\section*{Steady-state energy release in four-point bending}

\subsection*{Statement}

Two equal wafers, each of thickness $d$ and width $b$, are bonded face to face and bent between four pins. The total load is $P$, and $s$ is the horizontal distance from each inner pin to the neighbouring outer pin. The lower wafer, on the tension side, is cut through by a notch between the inner pins. From the notch a crack runs along the bond in both directions. When a crack tip is many thicknesses $d$ away from both the notch and the inner pin ahead of it, the energy released per unit of new crack area at that tip is
\begin{equation}
G=\frac{21\,(1-\nu^2)\,P^2s^2}{16\,E\,b^2d^3}.
\label{eq:main}
\end{equation}
The crack length does not appear. Here $E$ is Young's modulus along the beam and $\nu$ is Poisson's ratio between the beam direction and the width direction.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The axis $x$ runs along the beam, $y$ across its width and $z$ downwards through its thickness. The deformation is plane strain: $\varepsilon_{yy}=0$, and no field depends on $y$.
\item The wafers are linearly elastic, with small strains and rotations. They are free of stress before loading, and their weight is neglected.
\item The pins are frictionless and placed symmetrically. The inner pins press on the upper wafer and the outer pins support the lower one, each with force $P/2$.
\item The bond is flat, and the crack stays in it. The crack faces and the notch faces carry no traction.
\item The bond layer has zero thickness in \eqref{eq:main}. A layer of finite thickness is treated separately below.
\item The wafers are either isotropic, or cubic with surface $(001)$ and beam axis $[110]$.
\end{enumerate}

\subsection*{Step 1: the modulus in plane strain}

In bending, $\sigma_{zz}=0$. In both cases of premise 6 the directions $x$ and $y$ are elastically equivalent, so
\begin{equation}
\varepsilon_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E},\qquad
\varepsilon_{yy}=\frac{\sigma_{yy}-\nu\sigma_{xx}}{E}=0 .
\end{equation}
The second equation gives $\sigma_{yy}=\nu\sigma_{xx}$. Insertion into the first gives
\begin{equation}
\sigma_{xx}=E'\varepsilon_{xx},\qquad E'=\frac{E}{1-\nu^2}.
\label{eq:modulus}
\end{equation}

For the cubic wafer, $E'$ also follows directly from the stiffness constants. Let $e=\varepsilon_{xx}$ and $f=\varepsilon_{zz}$. A strain $e$ along $[110]$ has the components $\varepsilon_{11}=\varepsilon_{22}=\varepsilon_{12}=e/2$ in the cube axes, and $\varepsilon_{33}=f$. The energy density is therefore
\begin{equation}
w=\frac{C_{11}}{2}\left(\frac{e^2}{2}+f^2\right)
+C_{12}\left(\frac{e^2}{4}+ef\right)+\frac{C_{44}}{2}e^2 .
\end{equation}
The condition $\sigma_{zz}=\partial w/\partial f=0$ gives $f=-C_{12}e/C_{11}$. Then $w=E'e^2/2$ with
\begin{equation}
E'=\frac{C_{11}+C_{12}}{2}+C_{44}-\frac{C_{12}^2}{C_{11}} .
\label{eq:cubic}
\end{equation}

\subsection*{Step 2: the moment between the inner pins}

Cut the specimen at any section between the inner pins and consider the part on one side. It carries an upward force $P/2$ at the outer pin and a downward force $P/2$ at the inner pin. These forces form a couple with arm $s$. The section therefore transmits no shear force and no axial force, and its moment per unit width is
\begin{equation}
M=\frac{Ps}{2b}.
\label{eq:moment}
\end{equation}
This moment is the same at every section between the inner pins.

\subsection*{Step 3: the bending fields ahead of and behind the tip}

Ahead of the tip the two wafers bend as one beam of thickness $2d$. Behind it, the piece of lower wafer between notch and tip is bounded by the notch face, the crack face and the free lower surface. No external force acts on this piece, so equilibrium requires zero force and zero moment on each of its cross-sections. By Saint-Venant's principle its stress decays with distance from the tip. The upper wafer alone then carries $M$.

Far from the tip, notch and pins, the same principle leaves pure bending, $\varepsilon_{xx}=\kappa z$, where $z$ is measured from the mid-plane of the part that bends. Force balance is satisfied by symmetry, and moment balance reads
\begin{equation}
M=\int E'\kappa z^2\,dz .
\end{equation}
Integration from $-d/2$ to $d/2$ for the cracked part, and from $-d$ to $d$ for the uncracked part, gives
\begin{equation}
M=\frac{E'd^3}{12}\,\kappa_c,\qquad
M=\frac{2E'd^3}{3}\,\kappa_u .
\end{equation}
The curvatures are therefore
\begin{equation}
\kappa_c=\frac{12M}{E'd^3},\qquad
\kappa_u=\frac{3M}{2E'd^3}.
\label{eq:curv}
\end{equation}

In beam theory the unloaded piece of lower wafer stays straight along the tangent at the tip. At a distance $\xi$ behind the tip the upper wafer lies higher by $\kappa_c\xi^2/2>0$. The crack is open, which agrees with the premise of traction-free faces.

\subsection*{Step 4: the energy release rate}

Let $x$ point in the direction of crack growth. For a path around the tip with outward normal $\mathbf n$ and traction $t_i=\sigma_{ij}n_j$, Rice's integral is
\begin{equation}
J=\int\left(w\,n_x-t_i\frac{\partial u_i}{\partial x}\right)d\ell .
\label{eq:J}
\end{equation}
For an elastic body that is homogeneous along $x$, without body forces and with straight traction-free crack faces parallel to $x$, $J$ does not depend on the path and equals $G$.

Choose a path made of one cross-section far ahead of the tip, one far behind it, and the free upper and lower surfaces between them. No pin touches these surfaces between the two sections. There $n_x=0$ and $t_i=0$, so the surfaces contribute nothing. The unstressed piece of lower wafer contributes nothing either.

On the section ahead, $n_x=1$, $t_x=\sigma_{xx}$ and $t_z=0$. Since $\sigma_{xx}\varepsilon_{xx}=2w$, the integrand is $w-2w=-w$. On the section through the upper wafer behind the tip, $n_x=-1$ and $t_x=-\sigma_{xx}$, and the integrand is $-w+2w=w$. Hence
\begin{equation}
G=\int_{-d/2}^{d/2}\frac{E'\kappa_c^2z^2}{2}\,dz
-\int_{-d}^{d}\frac{E'\kappa_u^2z^2}{2}\,dz .
\end{equation}
Each integral equals $M\kappa/2$ with its own curvature. With \eqref{eq:curv},
\begin{equation}
G=\frac{M}{2}(\kappa_c-\kappa_u)
=\frac{M^2}{2E'd^3}\left(12-\frac32\right)
=\frac{21M^2}{4E'd^3}.
\label{eq:GM}
\end{equation}
Inserting \eqref{eq:moment} and \eqref{eq:modulus} gives \eqref{eq:main}. The argument uses one tip at a time, so the two cracks need not have equal lengths. \hfill$\square$

\subsection*{Independent derivation from the compliance}

Let both cracks have length $a$, measured from a notch at midspan, and let the inner pins be $2\ell$ apart. In beam theory the slope at an inner pin is
\begin{equation}
\theta=\kappa_c a+\kappa_u(\ell-a).
\end{equation}
Over the distance $s$ to the outer pin the moment falls linearly to zero. At distance $q$ from the inner pin the slope is thus $\theta+\kappa_u\left(q-q^2/(2s)\right)$. Its integral over $0<q<s$ is the displacement of the inner pins relative to the outer ones:
\begin{equation}
\Delta=s\left[\kappa_c a+\kappa_u(\ell-a)+\frac{\kappa_u s}{3}\right].
\label{eq:delta}
\end{equation}
At fixed load, a linear elastic specimen with crack area $A=2ab$ has
\begin{equation}
G=\frac P2\frac{\partial\Delta}{\partial A}
=\frac{Ps}{4b}(\kappa_c-\kappa_u)
=\frac M2(\kappa_c-\kappa_u),
\end{equation}
in agreement with \eqref{eq:GM}.

\subsection*{Consequences for a measurement}

Suppose that the bond has a constant fracture energy $\Gamma$ per unit area and that the crack grows quasi-statically, so that $G=\Gamma$. Then \eqref{eq:main} fixes the load at
\begin{equation}
P=\frac{4b}{s}\sqrt{\frac{E'd^3\Gamma}{21}} .
\end{equation}
The load stays constant during steady growth, while \eqref{eq:delta} gives a displacement that rises with crack length at the rate
\begin{equation}
\frac{d\Delta}{da}=s(\kappa_c-\kappa_u)=\frac{21\,sM}{2E'd^3}.
\label{eq:rate}
\end{equation}
The plateau load thus yields $\Gamma$ without a measurement of crack length. Small errors in the inputs change the result by
\begin{equation}
\frac{\delta\Gamma}{\Gamma}=2\frac{\delta P}{P}+2\frac{\delta s}{s}
-2\frac{\delta b}{b}-3\frac{\delta d}{d}-\frac{\delta E'}{E'} .
\end{equation}

\subsection*{Correction for a bond layer of finite thickness}

Let each wafer carry a film of thickness $\tau$ and plane-strain modulus $E'_f$, and let the crack run along the plane where the two films meet. The films are elastic and free of stress before loading. The specimen is still homogeneous along $x$, so the path argument of Step 4 holds with new bending stiffnesses $D_c$ and $D_u$ per unit width:
\begin{equation}
G_\tau=\frac{M^2}{2}\left(\frac1{D_c}-\frac1{D_u}\right).
\end{equation}

For the cracked part, measure the height from the boundary between film and wafer, positive into the wafer. Zero axial force fixes the neutral plane, and the stiffness about it is
\begin{equation}
D_c=\frac{E'd^3+E'_f\tau^3}{3}
-\frac{\left(E'd^2-E'_f\tau^2\right)^2}{4\left(E'd+E'_f\tau\right)} .
\end{equation}
The uncracked stack is symmetric about its mid-plane, so
\begin{equation}
D_u=\frac23\left\{E'_f\tau^3+E'\left[(d+\tau)^3-\tau^3\right]\right\}.
\end{equation}
To first order in $\tau/d$ these become
\begin{equation}
D_c\simeq\frac{E'd^3}{12}\left(1+\frac{3E'_f\tau}{E'd}\right),\qquad
D_u\simeq\frac{2E'd^3}{3}\left(1+\frac{3\tau}{d}\right).
\end{equation}
Division of $G_\tau$ by \eqref{eq:GM} then gives
\begin{equation}
\frac{G_\tau}{G}=1-\frac37\left(\frac{8E'_f}{E'}-1\right)\frac{\tau}{d}
+O\!\left(\frac{\tau^2}{d^2}\right).
\label{eq:layer}
\end{equation}

\subsection*{Numerical illustration: silicon beams with a copper--copper bond}

Two $(001)$ silicon beams with axis $[110]$ are joined by thermocompression of copper films. The given dimensions are $d=0.725$ mm, $b=6$ mm and $s=10$ mm, and the given plateau load is $P=12$ N.

The compiled values for silicon are $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa (Oses 2018). Equation \eqref{eq:cubic} gives $E'=169.6$ GPa. The moment per unit width from \eqref{eq:moment} is $M=10$ N, and \eqref{eq:main} yields
\begin{equation}
\Gamma=G=8.12\ \mathrm{J/m^2}.
\end{equation}

By \eqref{eq:rate}, each millimetre of growth at both tips moves the inner pins by a further $0.0162$ mm. Half of the work done by the load during this motion is released at the two tips, and the other half is stored as elastic energy.

For the bond layer, assume $\tau=500$ nm of copper on each wafer and a plane-strain modulus $E'_f=150$ GPa. The full stiffnesses $D_c$ and $D_u$ then lower the energy release rate by $0.18$ per cent, to $8.108$ J/m$^2$. In this model the copper layer changes the fracture energy by less than one per cent.

How does the correction grow when the films are thicker, and does it always lower the energy release rate? The ratio $G_\tau/G$ is plotted against $\tau$ at fixed moment, for silicon wafers with $d=0.725$ mm and $E'=169.6$ GPa, with copper films of $E'_f=150$ GPa and with a much more compliant film. Copper lowers the ratio, and the first-order formula \eqref{eq:layer} increasingly overstates the reduction as $\tau$ grows, whereas the compliant film raises the ratio slightly above one.

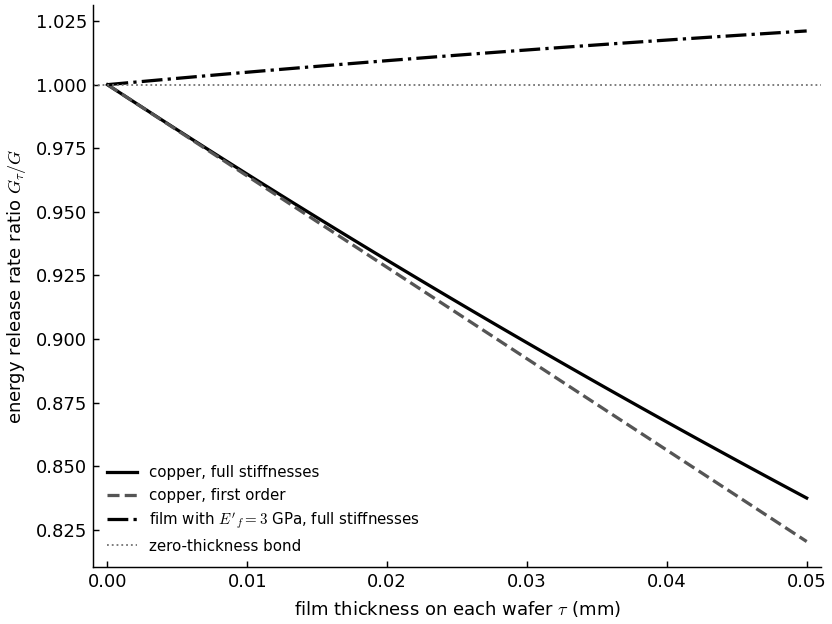

